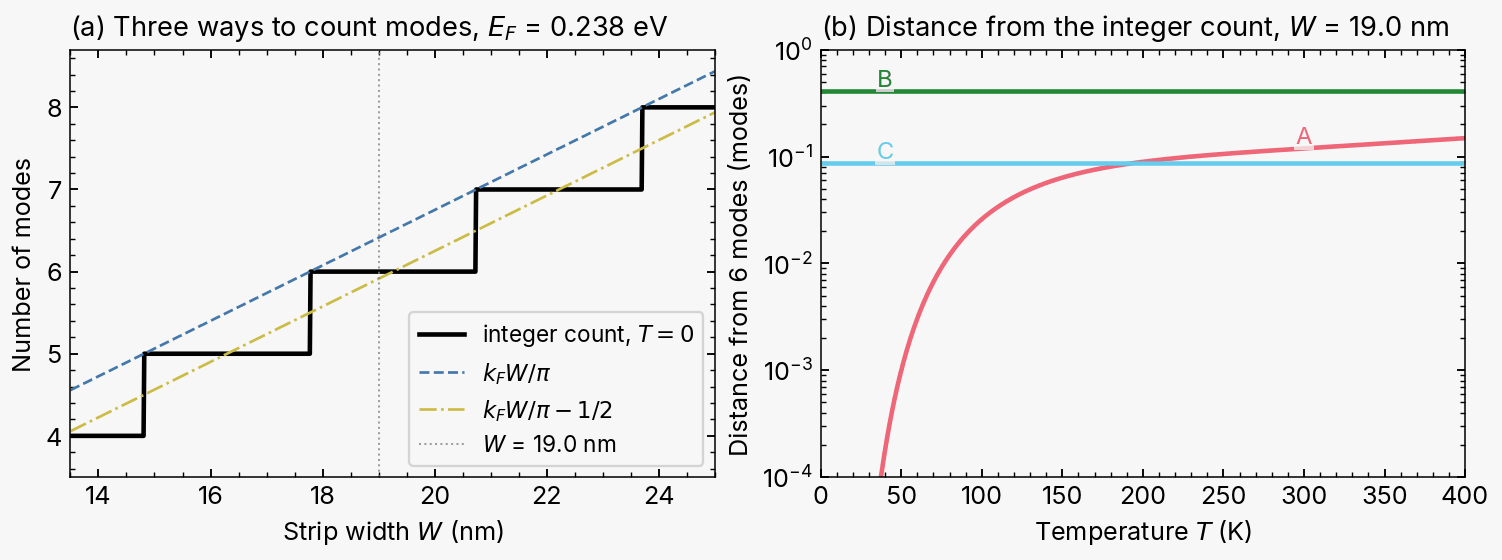

**Exercise**

A flat strip of a two-dimensional electron gas has hard side walls a distance $W$ apart. Electrons cross it without scattering, and every open mode transmits fully, so the conductance is $G = (2e^2/h)M$, with $M$ the number of modes. Mode $n$ opens when its subband edge $E_n \propto (n/W)^2$ drops below the Fermi energy $E_F$, which is held fixed. In this model calculation the effective mass is 0.18 electron masses.

The black staircase in panel (a) is the exact count at zero temperature. The two straight lines are shortcuts that avoid counting, with $k_F$ the Fermi wavenumber. Panel (b) shows, for one width, how far three other counts lie from the staircase: the two shortcuts, and the exact count with thermal occupation of the subbands.

1. Assign A, B and C to the three counts. Justify the two shortcuts from panel (a) alone.
2. Use the step positions in panel (a) to find how far the edges of modes 6 and 7 lie from $E_F$ at $W = 19.0$ nm. Predict the thermal change in $M$ at 100 K, where $k_BT = 8.62$ meV, and test it against panel (b).
3. Over what temperature range does heating change the count by less than 0.01 mode? Rank the three effects at 300 K, as percentages of six modes.
4. Two curves cross in panel (b). Do the counts they represent agree there, or do they lie on opposite sides of six?
5. Stay on the six-mode plateau but vary $W$. Where is the shortcut without the $1/2$ the better one? What happens to the thermal effect at the plateau's left end?

**Solution**

**1.** Follow the dotted line in panel (a). It meets the blue dashed line about 0.4 above the black plateau, and the yellow line just under the plateau, by about 0.1. Those distances are the heights of B and C. So B is $k_FW/\pi$ and C is $k_FW/\pi - 1/2$. Neither contains temperature, so both are flat. A is the thermal count.

**2.** Each riser marks the width at which an edge passes through $E_F$. Mode 6 opens at about 17.8 nm and mode 7 at about 20.7 nm. Since $E_n \propto 1/W^2$ for a given mode, at 19.0 nm

$$E_6 \approx 0.238\left(\frac{17.8}{19.0}\right)^2 \approx 0.209\ \text{eV}, \qquad E_7 \approx 0.238\left(\frac{20.7}{19.0}\right)^2 \approx 0.282\ \text{eV}.$$

Mode 6 lies about 29 meV below $E_F$, mode 7 about 44 meV above it. Heating takes some weight from the first and gives some to the second:

$$\text{loss} \approx \frac{1}{1+e^{29/8.62}} \approx 0.033, \qquad \text{gain} \approx \frac{1}{1+e^{44/8.62}} \approx 0.006.$$

The net change is about $-0.027$ mode. Curve A at 100 K lies between $2\times10^{-2}$ and $3\times10^{-2}$, in agreement. An error of 0.1 nm in reading the mode 6 riser shifts its edge by about 2 meV, enough to change the predicted loss by roughly a quarter, so closer agreement would mean little.

The staircase therefore contains the energy scale of the thermal curve. The steep fall of A towards low temperature is the exponential cost of reaching the nearest edge.

**3.** Curve A passes $10^{-2}$ a little below 80 K. Up to about the temperature of liquid nitrogen, then, heating is negligible at this width, at less than 0.2 % of the conductance.

At 300 K the readings give:

| Effect | Modes | Share of six |
|---|---:|---:|
| Shortcut without $1/2$ (B) | 0.41 | 7 % |
| Heating (A) | 0.12 | 2 % |
| Shortcut with $1/2$ (C) | 0.09 | 1.5 % |

Even at 400 K, heating remains well below the error of the plain shortcut.

**4.** They agree. Panel (b) shows only the size of each difference, so the signs must come from elsewhere. Panel (a) puts the yellow line below six at 19.0 nm. Part 2 puts the thermal count below six as well, because the nearer edge is the one that loses occupation. At the crossing, near 190 K, both counts are therefore about 5.91.

This has a curious consequence at 300 K. The thermal count is about $6 - 0.12 = 5.88$, while the shortcut with the $1/2$ still gives 5.91. The formula that ignores both steps and temperature is now closer to the thermal count than the exact zero-temperature integer is.

**5.** Let $d$ be the height of the blue line above the plateau. The errors of the two shortcuts are $d$ and $|d - 1/2|$, which are equal at $d = 1/4$. The blue line climbs one mode across the plateau's width of about 2.9 nm, so it reaches $d = 1/4$ about 0.7 nm after the riser. The plain shortcut is better from 17.8 to about 18.5 nm; the corrected one is better over the remaining three quarters of the plateau.

At the left end, the edge of mode 6 sits at $E_F$, where its occupation is one half at any nonzero temperature. Even slight warming then removes about half a mode, more than any value on curve A. The safe range found in part 3 belongs to a width well inside a plateau, where $k_BT$ can stay much smaller than the distance to the nearest edge. Once $k_BT$ is comparable with that distance, the balance of loss and gain decides. Near 19.3 nm, edges 6 and 7 are equally far from $E_F$ and their contributions cancel, so the count barely changes even though both occupations do.

The run behind this took 0.16 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
